\section*{Cusp conditions and the pair orbital in multi-component Coulomb systems}

\subsection*{Premises}

Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$, with lengths in bohr and energies in hartree (Ha).

\begin{enumerate}
\item Particles of masses $m_i$ and charges $q_i$ move in $d\ge 2$ dimensions under the spin-independent Hamiltonian
\begin{equation}
H=-\sum_i\frac{\nabla_i^2}{2m_i}+\sum_{i<j}\frac{q_iq_j}{\epsilon\,r_{ij}}+U .
\label{eq:H}
\end{equation}
The potential $U$ is a smooth function of the positions. The relative permittivity $\epsilon>0$ is a constant, equal to 1 in vacuum. The interaction has the form $1/r$ down to $r=0$ in every $d$, so $d=2$ describes charges confined to a plane.

\item Each particle has a fixed spin projection. The spatial wavefunction is antisymmetric under exchange of two identical fermions with equal projection. Particles of different species or different projection are called distinguishable, and no exchange symmetry is imposed on them.

\item One pair $(i,j)$ meets while all other separations stay nonzero. Near this coalescence an eigenfunction has an expansion in non-negative integer powers of $r_{ij}$. The coefficients are smooth in the direction of $\mathbf r_{ij}$ and in the remaining coordinates, and the expansion may be differentiated twice term by term.
\end{enumerate}

\subsection*{1. Pair coordinates}

Define
\begin{equation}
\mathbf r=\mathbf r_i-\mathbf r_j,\quad
\mathbf R=\frac{m_i\mathbf r_i+m_j\mathbf r_j}{M},\quad
M=m_i+m_j,\quad
\mu=\frac{m_im_j}{M},\quad
g=\frac{q_iq_j}{\epsilon}.
\end{equation}
The chain rule gives $\nabla_i=(m_i/M)\nabla_R+\nabla_r$ and $\nabla_j=(m_j/M)\nabla_R-\nabla_r$. The mixed derivatives cancel in the kinetic energy:
\begin{equation}
\frac{\nabla_i^2}{2m_i}+\frac{\nabla_j^2}{2m_j}=\frac{\nabla_R^2}{2M}+\frac{\nabla_r^2}{2\mu}.
\end{equation}
Let $X$ stand for $\mathbf R$ and the positions of all other particles. Then
\begin{equation}
H=-\frac{\nabla_r^2}{2\mu}+\frac{g}{r}+H' .
\label{eq:split}
\end{equation}
The operator $H'$ consists of derivatives with respect to $X$ and of potentials that are smooth at $\mathbf r=0$, by premises 1 and 3. Acting on a term of order $r^n$, it therefore produces no lower power of $r$.

In polar coordinates $(r,\hat{\mathbf r})$,
\begin{equation}
\nabla_r^2=\partial_r^2+\frac{d-1}{r}\,\partial_r+\frac{\Lambda}{r^2},\qquad
\Lambda Y_L=-\lambda_LY_L,\qquad \lambda_L=L(L+d-2).
\end{equation}
Here $\Lambda$ is the Laplacian on the unit sphere. Its eigenfunctions, the spherical harmonics $Y_L$ of degree $L=0,1,2,\dots$, form a complete set and have parity $(-1)^L$. For any function $F(\hat{\mathbf r})$ it follows that
\begin{equation}
\nabla_r^2\,(r^nF)=r^{n-2}(\lambda_n+\Lambda)F,\qquad
\lambda_{n+1}-\lambda_n=2n+d-1 .
\label{eq:power}
\end{equation}
For $d\ge2$ this difference is positive, so the $\lambda_n$ are all distinct.

\subsection*{2. The cusp of an eigenfunction}

By premise 3,
\begin{equation}
\Psi=r^\ell F_\ell(\hat{\mathbf r},X)+r^{\ell+1}F_{\ell+1}(\hat{\mathbf r},X)+O(r^{\ell+2}),
\end{equation}
where $\ell$ is the lowest order whose coefficient does not vanish identically. Insert this into $(H-E)\Psi=0$. The term $(H'-E)\Psi$ is $O(r^\ell)$, so it does not enter the two lowest orders. By \eqref{eq:split} and \eqref{eq:power} these are
\begin{align}
r^{\ell-2}:&\qquad (\lambda_\ell+\Lambda)F_\ell=0, \label{eq:o1}\\
r^{\ell-1}:&\qquad (\lambda_{\ell+1}+\Lambda)F_{\ell+1}=2\mu g\,F_\ell . \label{eq:o2}
\end{align}
Equation \eqref{eq:o1} makes $F_\ell$ a spherical harmonic of degree $\ell$. To solve \eqref{eq:o2}, expand $F_{\ell+1}$ in harmonics. The operator on the left multiplies the component of degree $L$ by $\lambda_{\ell+1}-\lambda_L$, which leaves three cases.
\begin{itemize}
\item For $L=\ell$ the multiplier is $2\ell+d-1$, so the component is $2\mu gF_\ell/(2\ell+d-1)$.
\item For $L=\ell+1$ the multiplier and the right side both vanish, so the component is not fixed at this order.
\item For any other $L$ the multiplier is nonzero and the right side vanishes, so the component is zero.
\end{itemize}
Hence
\begin{equation}
\Psi=r^\ell\left[(1+\Gamma_\ell\,r)\,F_\ell+r\,Y_{\ell+1}+O(r^2)\right],\qquad
\Gamma_\ell=\frac{2\mu g}{2\ell+d-1},
\label{eq:cusp}
\end{equation}
with $Y_{\ell+1}$ an undetermined harmonic of degree $\ell+1$ that depends on $X$. The slope $\Gamma_\ell$ is independent of $E$, $U$ and $X$.

\subsection*{3. Statistics and the value of $\ell$}

\emph{Distinguishable particles.} Premise 2 does not force a zero at contact. If $\Psi$ does not vanish identically there, $\ell=0$. The average over directions, written with a bar, removes $Y_1$ from \eqref{eq:cusp} and gives Kato's condition in $d$ dimensions:
\begin{equation}
\partial_r\overline{\Psi}\,\big|_{r=0}=\Gamma_0\,\Psi\big|_{r=0}.
\label{eq:kato}
\end{equation}

\emph{Identical same-spin fermions.} The masses are equal, so exchange sends $\mathbf r\to-\mathbf r$ at fixed $X$. By premise 2 every coefficient $F_n$ is odd in $\hat{\mathbf r}$. Thus $\ell$ is odd, and the even function $Y_{\ell+1}$ vanishes. If $\nabla_r\Psi$ does not vanish identically at contact, $\ell=1$.

A state with a zero of higher order at contact obeys \eqref{eq:cusp} with its own $\ell$.

\subsection*{4. The pair factor of a trial function}

Take a real trial function
\begin{equation}
\Psi_T=f(r)\,\Phi(\mathbf r,X),\qquad f=e^{u(r)} .
\end{equation}
Let $u$ be twice continuously differentiable for $r\ge0$. The function $\Phi$ contains the orbitals and the factors of all other pairs, and is assumed smooth in $X$ and in the Cartesian components of $\mathbf r$ near $\mathbf r=0$. The local energy is $E_L=H\Psi_T/\Psi_T$. The product rule and \eqref{eq:split} give
\begin{equation}
E_L=\frac gr-\frac{1}{2\mu}\left[u''+u'^2+\frac{d-1}{r}\,u'+2u'\,\frac{\partial_r\Phi}{\Phi}+\frac{\nabla_r^2\Phi}{\Phi}\right]+\frac{H'\Phi}{\Phi}.
\label{eq:EL}
\end{equation}

For a distinguishable pair with $\Phi(0,X)\ne0$, all three ratios containing $\Phi$ stay bounded as $r\to0$.

For a same-spin pair $\Phi$ is odd, so $\Phi=\mathbf v(X)\cdot\mathbf r+O(r^3)$. Along a direction with $\mathbf v\cdot\hat{\mathbf r}\neq0$ one has $\partial_r\Phi/\Phi=1/r+O(r)$. Both $\nabla_r^2\Phi$ and $H'\Phi$ are $O(r)$, so their ratios to $\Phi$ stay bounded.

In both cases $\partial_r\Phi/\Phi=\ell/r+O(1)$, with $\ell=0$ or $1$. Collecting the terms in $1/r$,
\begin{equation}
E_L=\frac{2\ell+d-1}{2\mu}\;\frac{\Gamma_\ell-u'(0)}{r}+O(1).
\label{eq:residue}
\end{equation}
The local energy therefore stays bounded on these approaches if and only if $u'(0)=\Gamma_\ell$. With the pair labels restored, the cusp conditions are
\begin{equation}
\boxed{\;\frac{\mathrm d\ln f_{ij}}{\mathrm dr}\bigg|_{r=0}=
\begin{cases}
\dfrac{2q_iq_j\mu_{ij}}{\epsilon\,(d-1)}, & \text{distinguishable particles},\\[2ex]
\dfrac{2q_iq_j\mu_{ij}}{\epsilon\,(d+1)}, & \text{identical same-spin fermions}.
\end{cases}\;}
\label{eq:result}
\end{equation}

Two consequences follow.
\begin{itemize}
\item With any other slope, the region near contact contributes a term proportional to $\int_0 r^{2\ell+d-3}\,\mathrm dr$ to $\int\Psi_T^2E_L^2$. For $d=2$, $\ell=0$ this diverges logarithmically, and the variance of $E_L$ sampled from $\Psi_T^2$ is infinite. For $2\ell+d>2$ the contribution is finite.
\item Condition \eqref{eq:kato} is linear in $\Psi$. A sum of products satisfies it if each product does.
\end{itemize}

The table evaluates \eqref{eq:result}. The first four rows have $\epsilon=1$. The last is a model exciton: charges $\mp1$ with isotropic effective masses of reduced mass $\mu$, in a medium of constant $\epsilon$.
\begin{center}
\begin{tabular}{lcccc}
pair & reduced mass & $\ell$ & slope, $d=3$ & slope, $d=2$\\ \hline
electrons, opposite spin & $1/2$ & 0 & $1/2$ & $1$\\
electrons, same spin & $1/2$ & 1 & $1/4$ & $1/3$\\
electron, positron & $1/2$ & 0 & $-1/2$ & $-1$\\
electron, infinitely heavy charge $Z$ & $1$ & 0 & $-Z$ & $-2Z$\\
electron, hole & $\mu$ & 0 & $-\mu/\epsilon$ & $-2\mu/\epsilon$
\end{tabular}
\end{center}

\subsection*{5. The pair orbital}

Consider an isolated attractive pair, $g<0$, with $U=0$ and its centre of mass at rest. Put $\Phi=1$ and continue the contact slope to all distances, $u=\Gamma_0r$. In \eqref{eq:EL} the $1/r$ terms cancel and $u''=0$, so $E_L$ is constant. Hence
\begin{equation}
\varphi(r)=e^{\Gamma_0r},\qquad
E_0=-\frac{\Gamma_0^2}{2\mu}=-\frac{2\mu g^2}{(d-1)^2}
\label{eq:orbital}
\end{equation}
are an eigenfunction and its eigenvalue. The function is normalisable because $\Gamma_0<0$.

Since $\varphi>0$, any other state of the relative motion can be written $\psi=\varphi h$. Integration by parts gives
\begin{equation}
\int\psi^*(H-E_0)\psi\,\mathrm d^dr=\frac1{2\mu}\int\varphi^2\,|\nabla h|^2\,\mathrm d^dr\ \ge 0,
\end{equation}
so $\varphi$ is the ground state.

For the model exciton, \eqref{eq:orbital} gives $E_0=-\mu/(2\epsilon^2)$ in three dimensions and $E_0=-2\mu/\epsilon^2$ in two. For positronium (Ps), with $d=3$, $\mu=1/2$ and $g=-1$,
\begin{equation}
\varphi(r)=e^{-r/2},\qquad E_0=-\tfrac14\ \text{Ha}.
\label{eq:Ps}
\end{equation}

\subsection*{6. Illustration: binding of Ps$^-$}

\emph{Coordinates.} Electrons 1 and 2 form a spin singlet, and particle 3 is the positron. Take $d=3$, $\epsilon=1$, $U=0$ and zero total momentum. The three particles form a triangle with electron--positron sides $r_1,r_2$, electron--electron side $r_{12}$ and interior angle $\theta_i$ at particle $i$. The triangle inequalities are solved by
\begin{equation}
r_1=\xi+\zeta,\qquad r_2=\xi+\eta,\qquad r_{12}=\eta+\zeta,\qquad \xi,\eta,\zeta\ge0 .
\end{equation}
The Jacobian is 2. With $W=r_1r_2r_{12}$, the volume element integrated over orientations is
\begin{equation}
8\pi^2W\,\mathrm dr_1\,\mathrm dr_2\,\mathrm dr_{12}=16\pi^2W\,\mathrm d\xi\,\mathrm d\eta\,\mathrm d\zeta .
\end{equation}

\emph{Trial function.} Equation \eqref{eq:result} requires slope $-1/2$ in $r_1$ and $r_2$ and slope $+1/2$ in $r_{12}$. The product of three pure exponentials with these slopes is $e^{(r_{12}-r_1-r_2)/2}=e^{-\xi}$. It does not decay in $\eta$ or $\zeta$ and cannot be normalised. Keep instead the Ps orbital \eqref{eq:Ps} for one electron, give the other an orbital $\chi$, and symmetrise:
\begin{equation}
\begin{gathered}
\Psi_T=\left[\varphi(r_1)\chi(r_2)+\chi(r_1)\varphi(r_2)\right]J(r_{12}),\\
\chi(r)=e^{-\beta r}+Ae^{-\gamma r},\qquad J(r)=1-Be^{-\delta r}.
\end{gathered}
\label{eq:trial}
\end{equation}
Each of the two products has all three cusps if $(\beta+A\gamma)/(1+A)=1/2$ and $B\delta/(1-B)=1/2$, that is,
\begin{equation}
A=\frac{1-2\beta}{2\gamma-1},\qquad B=\frac1{1+2\delta}.
\end{equation}
The decay constants are assumed parameters of the trial function: $\beta=0.2$, $\gamma=1$ and $\delta=0.5$, in inverse bohr. They give $A=0.60$ and $B=0.50$, so $\Psi_T$ is positive everywhere.

\emph{Local energy.} Multiplied out, \eqref{eq:trial} is a sum of eight exponentials,
\begin{equation}
\Psi_T=\sum_kw_k\,e_k,\qquad e_k=e^{-a_kr_1-b_kr_2-c_kr_{12}} .
\end{equation}
Four have $(a,b,c)=(\tfrac12,\beta,0)$, $(\tfrac12,\gamma,0)$, $(\tfrac12,\beta,\delta)$, $(\tfrac12,\gamma,\delta)$, with weights $1$, $A$, $-B$, $-AB$. The other four have $a$ and $b$ interchanged.

Each side of the triangle contributes a radial term to the kinetic energy, such as $-a^2+2a/r_1$. Each vertex contributes the scalar product of the gradients along its two sides. Thus $He_k=\mathcal E_ke_k$, where, with the index on $a,b,c$ dropped,
\begin{equation}
\begin{split}
\mathcal E_k={}&-(a^2+b^2+c^2)-ac\cos\theta_1-bc\cos\theta_2-ab\cos\theta_3\\
&+\frac{2a-1}{r_1}+\frac{2b-1}{r_2}+\frac{2c+1}{r_{12}} .
\end{split}
\label{eq:Ek}
\end{equation}
The local energy is $E_L=\sum_kw_ke_k\mathcal E_k/\Psi_T$.

Follow it along two paths, with $D=3$ bohr and $\rho\to0$. Path I has $r_1=\rho$, $r_2=D$ and a right angle at the positron. Path II has $r_{12}=\rho$, $r_1=D$ and a right angle at electron 1. The table gives $E_L$ in Ha for \eqref{eq:trial} and for the same function with $A=B=0$, which violates the cusp conditions.
\begin{center}
\begin{tabular}{ccccc}
$\rho$ (bohr) & I, with cusps & I, $A=B=0$ & II, with cusps & II, $A=B=0$\\ \hline
$0.1$ & $-0.326$ & $-1.9$ & $0.530$ & $9.4$\\
$0.01$ & $-0.334$ & $-17.5$ & $0.608$ & $99.4$\\
$0.001$ & $-0.335$ & $-173.6$ & $0.616$ & $999.4$
\end{tabular}
\end{center}
With the cusps, $E_L$ tends to a finite limit on both paths. For $A=B=0$, \eqref{eq:Ek} gives $\rho E_L\to(2\beta-1)/(1+e^{(1/2-\beta)D})=-0.173$ on path I and $\rho E_L\to1$ on path II. These are divergences of the form \eqref{eq:residue}.

The two curves with the cusps level off as the pair meets, while the two with $A=B=0$ rise as $1/\rho$ and approach straight lines of slope $-1$ on the logarithmic axes. The figure shows $|E_L|$ against $\rho$ for $D=3$ bohr and the decay constants above. Over the range plotted, $E_L$ is negative on path I, where an electron meets the positron, and positive on path II, where the two electrons meet.

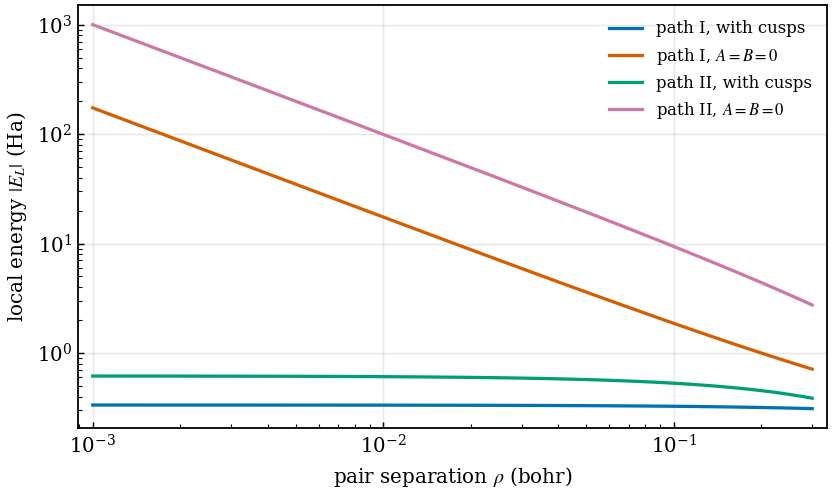

\emph{Variational energy.} A product of two basis functions is $e_ke_{k'}=e^{-\xi/x-\eta/y-\zeta/z}$, with
\begin{equation}
x=\frac1{\tilde a+\tilde b},\qquad y=\frac1{\tilde b+\tilde c},\qquad z=\frac1{\tilde c+\tilde a},
\end{equation}
where $\tilde a=a_k+a_{k'}$ and likewise for $\tilde b$ and $\tilde c$. Let $\langle\cdot\rangle$ be the normalised average with this weight. The three variables are independent, with $\langle\xi^n\rangle=n!\,x^n$, $\langle\eta^n\rangle=n!\,y^n$ and $\langle\zeta^n\rangle=n!\,z^n$. The law of cosines gives $W\cos\theta_3=W-2\eta\zeta(\eta+\zeta)$ and its permutations. With $P=xy+yz+zx$,
\begin{equation}
\begin{gathered}
\langle W\rangle=2\left[(x+y)(y+z)(z+x)-xyz\right],\\
\begin{aligned}
\langle W/r_1\rangle&=P+2y^2, &\qquad \langle W\cos\theta_1\rangle&=\langle W\rangle-4xy(x+y),\\
\langle W/r_2\rangle&=P+2z^2, & \langle W\cos\theta_2\rangle&=\langle W\rangle-4xz(x+z),\\
\langle W/r_{12}\rangle&=P+2x^2, & \langle W\cos\theta_3\rangle&=\langle W\rangle-4yz(y+z).
\end{aligned}
\end{gathered}
\end{equation}
Together with \eqref{eq:Ek}, these averages determine the overlap and Hamiltonian matrices:
\begin{equation}
S_{kk'}=16\pi^2xyz\,\langle W\rangle,\qquad H_{kk'}=16\pi^2xyz\,\langle W\mathcal E_{k'}\rangle .
\end{equation}
The mean of $E_L$ over the distribution $\Psi_T^2$ is then
\begin{equation}
E_V=\frac{\sum_{kk'}w_kw_{k'}H_{kk'}}{\sum_{kk'}w_kw_{k'}S_{kk'}}=-0.25757\ \text{Ha}.
\end{equation}

By the Hunziker--van Winter--Zhislin theorem, the continuum of this Coulomb system begins at the lowest energy of two separated clusters. Two electrons repel and have no bound state, so the threshold is Ps plus an electron at rest: $-1/4$ Ha, or $-6.80$ eV. The value $E_V$ lies below it. By the variational principle the Hamiltonian \eqref{eq:H} therefore has a bound Ps$^-$ state, with an electron detachment energy of at least
\begin{equation}
-\tfrac14\ \text{Ha}-E_V=0.00757\ \text{Ha}=0.206\ \text{eV}.
\end{equation}